# Converting a ten-zone radial conditioning recipe into arm angles

## Problem

A conditioner disc rides on an arm of length $L$ = 550 mm, whose pivot lies $D$ = 600 mm from the pad centre. The arm angle $\phi$ is measured at the pivot from the line to the pad centre, with $0<\phi<\pi$. Angles in formulas are in radians.

The recipe moves the disc centre from radius $r_0$ = 60 mm to $r_{10}$ = 360 mm in $T$ = 30 s, through ten zones of equal width and equal dwell time. The pad turns at $f$ = 1.5 revolutions per second, and the disc load is constant at $F$ = 40 N. The controller accepts boundary angles and one constant angular speed per zone.

Use this model:

- The pad loses depth at the Preston rate $Kpv$, where $p$ is the contact pressure and $v$ the sliding speed. The coefficient has the assumed value $K$ = 5.0 × 10⁻¹¹ Pa⁻¹.
- The disc is small: all its wear is assigned to the radius $r$ of its centre and averaged around the pad circumference.
- The sliding speed is $v=\Omega r$, with $\Omega=2\pi f$. Disc spin and arm motion are left out of $v$.

**(a)** Derive the arm-speed law for uniform wear and find the depth removed per pass.

**(b)** Convert the recipe into boundary angles and zone speeds.

**(c)** Find the wear variation left by the ten constant speeds, and compare it with that of a single arm speed.

## Solution

### (a) The arm-speed law

Integrating $Kpv$ over the contact area gives a volume removal rate $KF\Omega r$. On an outward pass the disc spends a time $dr/\dot r$ on a ring of area $2\pi r\,dr$. The depth removed is therefore

$$h(r)=\frac{KF\Omega r\,dr/\dot r}{2\pi r\,dr}=\frac{KFf}{\dot r}. \tag{1}$$

Sliding speed and ring area both grow in proportion to $r$, so the radius cancels. Uniform wear requires a constant radial speed $\dot r=u$, which gives equal zones equal dwell times.

Each zone has width $\Delta r$ = 30 mm and dwell time $\Delta t=T/10$ = 3 s, so $u=\Delta r/\Delta t$ = 10 mm/s. The model's uniform depth per pass is

$h_0=KFf/u$ = (5.0 × 10⁻¹¹ Pa⁻¹)(40 N)(1.5 s⁻¹)/(0.0100 m/s) = 300 nm.

The pad centre, pivot and disc centre form a triangle, and the law of cosines gives

$$r^2=D^2+L^2-2DL\cos\phi. \tag{2}$$

Differentiating with respect to time gives $r\dot r=DL\sin\phi\,\dot\phi$. Setting $\dot r=u$ yields the required arm speed, which we call $\omega_u$:

$$\boxed{\frac{d\phi}{dt}=\omega_u=\frac{u\,r}{DL\sin\phi}} \tag{3}$$

The law holds for $|D-L|<r<D+L$, where $\sin\phi>0$. The recipe lies inside this range. A return pass uses the same speeds with the sign reversed.

To see how the speed varies along the sweep, eliminate $\phi$ with Eq. (2):

$$\omega_u=\frac{u}{L\sqrt{1-c^2}},\qquad c=\frac{r^2+L^2-D^2}{2Lr}.$$

Because $D>L$, $c$ increases with $r$ and passes through zero at $r_*=\sqrt{D^2-L^2}$ = 239.8 mm. The required speed thus falls from 1.805 °/s at $r_0$ to a minimum of $u/L$ = 1.042 °/s at $r_*$, then rises to 1.059 °/s at $r_{10}$.

### (b) Angles and zone speeds

Zone $i$ runs from $r_{i-1}$ to $r_i$, where $r_i=r_0+i\,\Delta r$. Inverting Eq. (2) gives the boundary angles, and the dwell time fixes each zone speed:

$$\phi_i=\arccos\frac{D^2+L^2-r_i^2}{2DL},\qquad \omega_i=\frac{\phi_i-\phi_{i-1}}{\Delta t}. \tag{4}$$

At the inner edge of zone 1,

$\cos\phi_0$ = [(600 mm)² + (550 mm)² − (60 mm)²]/[2(600 mm)(550 mm)] = 0.998333,

so $\phi_0$ = 3.308°. Likewise $\phi_1$ = 7.469°, and

$\omega_1$ = 4.161°/(3 s) = 1.387 °/s.

The table lists all ten zones. Its last two columns are derived in part (c).

| Zone | Radii (mm) | Start angle (°) | End angle (°) | $\omega_i$ (°/s) | $h/h_0$, inner edge | $h/h_0$, outer edge |
|---|---|---|---|---|---|---|
| 1 | 60–90 | 3.308 | 7.469 | 1.387 | 1.302 | 0.867 |
| 2 | 90–120 | 7.469 | 10.897 | 1.143 | 1.052 | 0.965 |
| 3 | 120–150 | 10.897 | 14.141 | 1.081 | 1.019 | 0.986 |
| 4 | 150–180 | 14.141 | 17.312 | 1.057 | 1.008 | 0.994 |
| 5 | 180–210 | 17.312 | 20.451 | 1.046 | 1.004 | 0.997 |
| 6 | 210–240 | 20.451 | 23.578 | 1.042 | 1.001 | 0.999 |
| 7 | 240–270 | 23.578 | 26.705 | 1.042 | 1.000 | 1.001 |
| 8 | 270–300 | 26.705 | 29.839 | 1.045 | 0.998 | 1.002 |
| 9 | 300–330 | 29.839 | 32.988 | 1.049 | 0.998 | 1.003 |
| 10 | 330–360 | 32.988 | 36.155 | 1.056 | 0.997 | 1.003 |

### (c) Remaining wear variation

At constant arm speed $\omega_i$, the radial speed is $\dot r=\omega_i DL\sin\phi/r=u\,\omega_i/\omega_u$. Equation (1) then gives

$$\frac{h(r)}{h_0}=\frac{\omega_u(r)}{\omega_i}. \tag{5}$$

The pad wears deeper than $h_0$ wherever the arm moves more slowly than Eq. (3) requires. Since $\omega_u=u\,d\phi/dr$, the average over radius within a zone is

$$\frac{1}{\Delta r}\int_{r_{i-1}}^{r_i}\frac{h}{h_0}\,dr=\frac{u(\phi_i-\phi_{i-1})}{\omega_i\,\Delta r}=1.$$

Every zone therefore has the intended mean depth. Within a zone the depth follows $\omega_u$, so its extremes lie at the zone edges, apart from the minimum at $r_*$ in zone 6. Zone 1 contains both the deepest and the shallowest wear of the sweep: 390 nm and 260 nm per pass. The peak-to-valley variation is 43.5% of $h_0$.

A single arm speed covering the sweep in the same time is $\omega_c=(\phi_{10}-\phi_0)/T$ = 1.095 °/s. With $\omega_c$ in place of $\omega_i$, Eq. (5) gives $h/h_0$ = 1.649 at $r_0$ and 0.951 at $r_*$, a variation of 69.7%.

In this model the ten-zone conversion reduces the peak-to-valley variation from 69.7% to 43.5% of $h_0$. Across zones 2 to 10 the remaining variation is 8.7%.

Why does zone 1 keep so much more variation than the rest? The plot shows the required speed $\omega_u$ against radius for $L$ = 550 mm, $D$ = 600 mm and $u$ = 10 mm/s, together with the single speed $\omega_c$ and the ten zone speeds $\omega_i$, each marked at the middle of its zone. The curve is nearly flat around $r_*$ and beyond, but across zone 1 it falls from 1.805 °/s to 1.202 °/s, so no constant speed can match it there, and by Eq. (5) the mismatch becomes uneven wear.

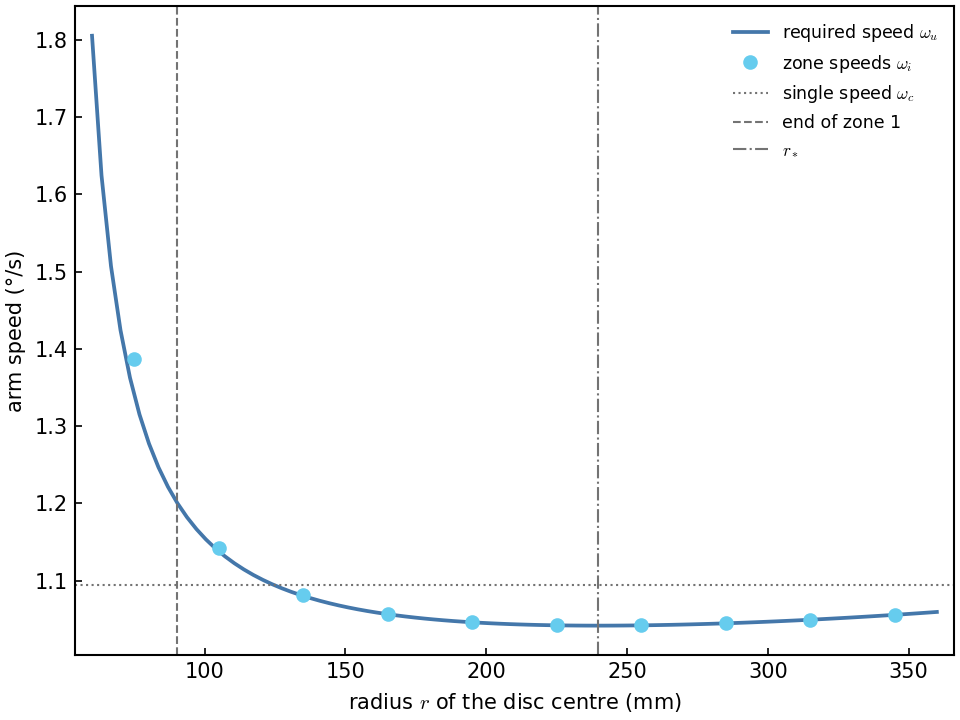

